# Integral formula and Born phase shifts

## Statement

**Conventions.** A particle of mass $m$ and energy $\tfrac12\hbar^2k^2/m$, with $k>0$, moves in a real central potential $V(r)$, and $V(r)=\tfrac12\hbar^2U(r)/m$. The radial function $u_l$ is regular at the origin and obeys

$$u_l''+\Big[k^2-\frac{l(l+1)}{r^2}-U(r)\Big]u_l=0,\qquad u_l\to\frac1k\sin\!\Big(kr-\frac{l\pi}{2}+\delta_l\Big)\quad(r\to\infty).$$

The free solution with the same normalisation is $v_l(r)=r\,j_l(kr)$. An attractive potential has $U<0$.

**Integral formula.**

$$\boxed{\;\sin\delta_l=-k\int_0^\infty U(r)\,r\,j_l(kr)\,u_l(r)\,dr\;}$$

Adding $\pi$ to $\delta_l$ reverses the sign of $u_l$, so both sides change sign together.

**Born phase shift.** To first order in $U$, on the branch where $\delta_l\to0$ as $U\to0$,

$$\boxed{\;\delta_l^{B}=-k\int_0^\infty U(r)\,j_l(kr)^2\,r^2\,dr\;}$$

**Screened Coulomb potential.** For $U=g\,e^{-\mu r}/r$ with $\mu>0$,

$$\boxed{\;\delta_l^{B}=-\frac{g}{2k}\,Q_l(z),\qquad z=1+\frac{\mu^2}{2k^2}\;}$$

Here $Q_l$ is the Legendre function of the second kind for $z>1$, which vanishes as $z\to\infty$:

$$Q_0=\tfrac12\ln\frac{z+1}{z-1},\qquad Q_1=zQ_0-1,\qquad Q_2=\tfrac12(3z^2-1)Q_0-\tfrac32z.$$

**Screened proton in a model metal.** The metal is a uniform electron gas of assumed density 2 × 10²³ cm⁻³, and the proton is a fixed point charge screened in the linearised Thomas–Fermi model. With the Bohr radius $a_0$ and the Fermi wavenumber $k_F$,

$$g=-\frac{2}{a_0},\qquad \mu^2=\frac{4k_F}{\pi a_0},\qquad \delta_l^B(k_F)=\frac{1}{k_Fa_0}\,Q_l\!\Big(1+\frac{2}{\pi k_Fa_0}\Big).$$

The model has $k_F=$ 18.1 nm⁻¹, a Fermi energy of 12.5 eV, $\mu=$ 20.9 nm⁻¹ and $z=$ 1.66. For an electron at the Fermi energy:

| $l$ | $Q_l(z)$ | $\delta_l^B$ (rad) | second-order term divided by $\delta_l^B$ |
|---|---|---|---|
| 0 | 0.694 | 0.725 | 0.380 |
| 1 | 0.156 | 0.163 | 0.137 |
| 2 | 0.0417 | 0.0436 | 0.0495 |

The last column is derived in the final section. The listed shifts are first-order terms of an expansion in the potential, not the phase shifts at full coupling.

The Born phase shift for $l=0$ peaks just above $k_F$, whereas those for $l=1$ and $l=2$ are still rising there. The curves give $\delta_l^B$ for the screened proton as a function of the electron's wavenumber $k$, with the density of the metal fixed at 2 × 10²³ cm⁻³ and hence $\mu$ at 20.9 nm⁻¹. The vertical line marks $k_F$, where the curves take the values in the table.

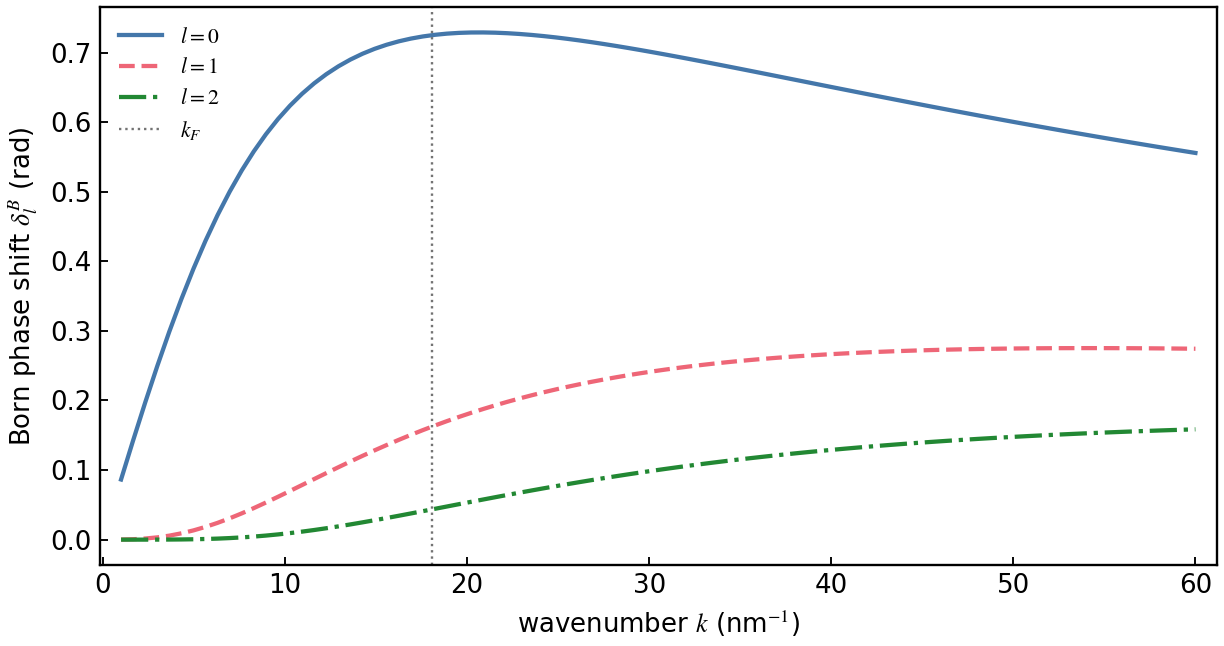

## First derivation: Wronskian and Laplace transform

**Integral formula.** Multiply the equation for $u_l$ by $v_l$, multiply the free equation for $v_l$ by $u_l$, and subtract. The terms in $k^2$ and $l(l+1)/r^2$ cancel:

$$\frac{d}{dr}\big(v_lu_l'-u_lv_l'\big)=U\,v_l\,u_l.$$

Both functions are regular at the origin, so the bracket vanishes there. At large $r$ put $a=kr-l\pi/2$. Then

$$v_lu_l'-u_lv_l'\to\frac1k\big[\sin a\cos(a+\delta_l)-\sin(a+\delta_l)\cos a\big]=-\frac{\sin\delta_l}{k}.$$

Integration from $0$ to $\infty$ gives

$$-\frac{\sin\delta_l}{k}=\int_0^\infty U\,v_l\,u_l\,dr,$$

which is the integral formula.

**First order.** Write $U=\lambda W$. The regular solution obeys a Volterra equation whose kernel carries one factor $\lambda$. Its iteration converges under the integrability conditions listed below, and after normalisation $u_l=v_l+O(\lambda)$. The integral formula already has one factor $\lambda$ in front, so

$$\sin\delta_l=-k\int_0^\infty U\,v_l^2\,dr+O(\lambda^2).$$

Since $\sin\delta_l=\delta_l+O(\delta_l^3)$, the first-order term of $\delta_l$ is the Born phase shift.

**The screened Coulomb integral.** What remains is

$$Y(\mu)=\int_0^\infty e^{-\mu r}y(r)\,dr,\qquad y(r)=r\,j_l(kr)^2,\qquad \delta_l^B=-kg\,Y(\mu).$$

Let $L=l(l+1)$ and $w=v_l^2=ry$. Three differentiations of $w$, with $v_l''=-(k^2-L/r^2)v_l$, give

$$w'''+4\Big(k^2-\frac{L}{r^2}\Big)w'+\frac{4L}{r^3}\,w=0.$$

Insert $w=ry$, for which $w'=y+ry'$ and $w'''=ry'''+3y''$. The two terms in $Ly/r^2$ cancel. Multiplication by $r$ leaves

$$r^2y'''+3ry''+4k^2r^2y'+4k^2ry-4Ly'=0.$$

Take the Laplace transform. Each factor $r$ becomes $-d/d\mu$. Because $y(0)=0$, the remaining boundary terms are removed by these derivatives. Hence

$$(\mu^3Y)''-3(\mu^2Y)'+4k^2(\mu Y)''-4k^2Y'-4L\mu Y=0,$$

where primes on $Y$ denote $d/d\mu$. Expanding the products gives

$$\mu(\mu^2+4k^2)Y''+(3\mu^2+4k^2)Y'-4L\mu Y=0.$$

Now change the variable to $z=1+\mu^2/2k^2$. Then

$$\frac{dz}{d\mu}=\frac{\mu}{k^2},\qquad z^2-1=\frac{\mu^2(\mu^2+4k^2)}{4k^4}.$$

After division by $4\mu$ the equation becomes Legendre's:

$$(z^2-1)\frac{d^2Y}{dz^2}+2z\frac{dY}{dz}-l(l+1)Y=0.$$

Its solutions are combinations of $P_l(z)$ and $Q_l(z)$. As $\mu\to\infty$ the integral is governed by small $r$, where $j_l(kr)\simeq(kr)^l/(2l+1)!!$. By Watson's lemma

$$Y\simeq\frac{k^{2l}\,(2l+1)!}{[(2l+1)!!]^2\,\mu^{2l+2}}.$$

This tends to zero, whereas $P_l(z)$ does not, so $Y=C\,Q_l(z)$. The large-$z$ form of the second solution is

$$Q_l(z)\simeq\frac{l!}{(2l+1)!!}\,z^{-l-1}\simeq\frac{l!}{(2l+1)!!}\Big(\frac{2k^2}{\mu^2}\Big)^{l+1}.$$

Comparison, with $(2l+1)!=2^l\,l!\,(2l+1)!!$, gives

$$C=\frac{(2l+1)!}{2^{l+1}\,l!\,(2l+1)!!\,k^2}=\frac{1}{2k^2}.$$

Therefore $\delta_l^B=-kg\,Q_l(z)/2k^2=-(g/2k)Q_l(z)$.

## Second derivation: scattering amplitude and projection

**Amplitude.** Let $\psi$ be the three-dimensional solution with incident wave $e^{i\mathbf k\cdot\mathbf r}$ and outgoing scattered waves. The outgoing Green function of $\nabla^2+k^2$ turns $(\nabla^2+k^2)\psi=U\psi$ into

$$\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}-\frac1{4\pi}\int\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,U(r')\psi(\mathbf r')\,d^3r'.$$

At large $r$, $|\mathbf r-\mathbf r'|\simeq r-\hat{\mathbf r}\cdot\mathbf r'$ in the phase. With $\mathbf k'=k\hat{\mathbf r}$ the scattered wave is $f(\theta)\,e^{ikr}/r$, where

$$f(\theta)=-\frac1{4\pi}\int e^{-i\mathbf k'\cdot\mathbf r}\,U(r)\,\psi(\mathbf r)\,d^3r.$$

**Partial waves.** The incident wave and the full wave have the expansions

$$e^{i\mathbf k\cdot\mathbf r}=\sum_l(2l+1)i^l j_l(kr)P_l(\hat{\mathbf k}\cdot\hat{\mathbf r}),\qquad
\psi=\sum_l(2l+1)i^lA_l\,\frac{u_l(r)}{r}\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf r}).$$

Their difference must contain no incoming wave. With $a=kr-l\pi/2$,

$$A_l\sin(a+\delta_l)-\sin a=\frac1{2i}\Big[(A_le^{i\delta_l}-1)e^{ia}-(A_le^{-i\delta_l}-1)e^{-ia}\Big].$$

The second term vanishes for $A_l=e^{i\delta_l}$. The first term then yields

$$f(\theta)=\frac1k\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

**Integral formula.** Insert the expansions of $e^{-i\mathbf k'\cdot\mathbf r}$ and $\psi$ into the integral for $f$. The angular integral is

$$\int P_l(\hat{\mathbf k}'\cdot\hat{\mathbf r})\,P_{l'}(\hat{\mathbf k}\cdot\hat{\mathbf r})\,d\Omega=\frac{4\pi}{2l+1}\,\delta_{ll'}\,P_l(\cos\theta),$$

where $\delta_{ll'}$ is the Kronecker symbol. Consequently

$$f(\theta)=-\sum_l(2l+1)P_l(\cos\theta)\,e^{i\delta_l}\int_0^\infty U\,r\,j_l(kr)\,u_l\,dr.$$

The Legendre polynomials are orthogonal, so the coefficients of the two series for $f$ agree for each $l$. Cancelling $e^{i\delta_l}$ and multiplying by $k$ gives the integral formula.

**First order.** Replacing $\psi$ by $e^{i\mathbf k\cdot\mathbf r}$ in the integral for $f$ gives its first-order part $f_B$. To this order $e^{i\delta_l}\sin\delta_l$ becomes $\delta_l^B$. Projection with $c=\cos\theta$ yields

$$\delta_l^B=\frac k2\int_{-1}^{1}f_B\,P_l(c)\,dc.$$

The same angular integral, now with two plane waves, gives

$$f_B=-\sum_l(2l+1)P_l(c)\int_0^\infty U j_l(kr)^2r^2\,dr,$$

and the projection returns the general Born formula.

**Screened Coulomb potential.** Let $q=|\mathbf k-\mathbf k'|$, so that $q^2=2k^2(1-c)$. The angular integration in $f_B$ leaves

$$f_B=-\frac gq\int_0^\infty e^{-\mu r}\sin(qr)\,dr=-\frac{g}{q^2+\mu^2}=-\frac{g}{2k^2(z-c)}.$$

For $z>1$ Neumann's formula states $Q_l(z)=\frac12\int_{-1}^{1}P_l(c)\,dc/(z-c)$. Hence

$$\delta_l^B=-\frac{g}{4k}\int_{-1}^{1}\frac{P_l(c)}{z-c}\,dc=-\frac g{2k}\,Q_l(z).$$

## What each route assumes

**Both routes** take $k>0$, a real central $U$, a regular radial solution and the stated normalisation. The Born formulas keep first order in the strength $\lambda$ at fixed $k$. The closed form also takes $\mu>0$.

**The first route** assumes that $r|U|$ is integrable near the origin and $|U|$ is integrable at large $r$. These conditions supply the free asymptotic form and the convergence of the Volterra iteration. It treats one $l$ at a time and uses no scattering amplitude. Its closed form rests on Legendre's equation and the behaviour at large $\mu$.

**The second route** is carried out for potentials bounded by a constant times $e^{-\kappa r}/r$ with some $\kappa>0$. This premise supplies the far-field amplitude and the termwise angular integration. The route also assumes an outgoing solution $\psi$ that tends to the incident wave as $\lambda\to0$. Its closed form rests on the Fourier integral and Neumann's formula.

## Proofs for the screened proton

**Potential.** Let $V$ be the potential energy of an electron near the proton. In the linearised Thomas–Fermi model the electron density changes by $-DV$, where $D=dn/dE_F$ for both spins. Poisson's equation becomes

$$(\nabla^2-\mu^2)V=\frac{e^2}{\varepsilon_0}\,\delta^3(\mathbf r),\qquad \mu^2=\frac{e^2D}{\varepsilon_0},$$

with the decaying solution $V=-e^2e^{-\mu r}/(4\pi\varepsilon_0r)$. From $n=k_F^3/3\pi^2$ and $E_F=\tfrac12\hbar^2k_F^2/m$ follows $D=mk_F/\pi^2\hbar^2$. With $a_0=4\pi\varepsilon_0\hbar^2/me^2$ these expressions become the stated $\mu^2$ and $g$.

**Sum over all $l$.** The angular average of $|e^{i\mathbf k\cdot\mathbf r}|^2=1$, taken with the plane-wave expansion, gives $\sum_l(2l+1)j_l(kr)^2=1$. All terms have one sign, so the sum may be taken under the Born integral:

$$\sum_l(2l+1)\delta_l^B=-k\int_0^\infty U\,r^2\,dr=-\frac{kg}{\mu^2}.$$

At $k=k_F$ the right side is $\pi/2$. The Friedel sum for independent electrons of two spins, evaluated with Born phase shifts, is therefore

$$\frac2\pi\sum_l(2l+1)\delta_l^B(k_F)=1.$$

It equals the proton's charge number at every density of the model. In the tabulated case the terms $l=0,1,2$ contribute 0.911.

**Second-order term.** Let $n_l$ be the spherical Neumann function with $n_l(x)\to-\cos(x-l\pi/2)/x$. The function $\tilde u_l=u_l/\cos\delta_l$ obeys

$$\tilde u_l=v_l+\int_0^\infty G_l(r,r')\,U(r')\,\tilde u_l(r')\,dr',\qquad G_l=k\,rr'\,j_l(kr_<)\,n_l(kr_>),$$

where $r_<$ and $r_>$ are the smaller and larger of $r,r'$. The derivative of $G_l$ jumps by one at $r=r'$, because the Wronskian of $rj_l(kr)$ and $rn_l(kr)$ is $1/k$. The large-$r$ form gives $\tan\delta_l=-k\int_0^\infty U v_l\tilde u_l\,dr$. One iteration and the symmetry of $G_l$ give the second-order term

$$\delta_l^{(2)}=-2k^2\int_0^\infty dr\,r^2U(r)\,j_l(kr)\,n_l(kr)\int_0^r dr'\,r'^2U(r')\,j_l(kr')^2.$$

Since $\tan\delta_l-\delta_l$ is of third order, this is also the second-order term of $\delta_l$.

For the screened Coulomb potential the double integral reduces to a single one. The completeness of the functions $r\,j_l(qr)$ gives the standing-wave Green function as a principal value,

$$G_l(r,r')=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{q^2\,rr'\,j_l(qr)\,j_l(qr')}{k^2-q^2}\,dq.$$

The Fourier integral and Neumann's formula of the second derivation, applied to plane waves of wavenumbers $k$ and $q$, give

$$\int_0^\infty e^{-\mu r}\,r\,j_l(kr)\,j_l(qr)\,dr=\frac{1}{2kq}\,Q_l\!\Big(\frac{k^2+q^2+\mu^2}{2kq}\Big).$$

Insert both into $\delta_l^{(2)}=-k\iint v_lU\,G_l\,U\,v_l\,dr\,dr'$, put $q=kx$, and map the range $x>1$ onto $x<1$ by $x\to1/x$. The result is

$$\delta_l^{(2)}=-\frac{g^2}{2\pi k^2}\int_0^1\frac{Q_l(\zeta_x)^2-Q_l(\zeta_{1/x})^2}{1-x^2}\,dx,\qquad \zeta_x=\frac{1+x^2+\mu^2/k^2}{2x}.$$

The ratio of $\delta_l^{(2)}$ to $\delta_l^B$ at $k=k_F$ is the last column of the table, and it falls from $l=0$ through $l=1$ to $l=2$.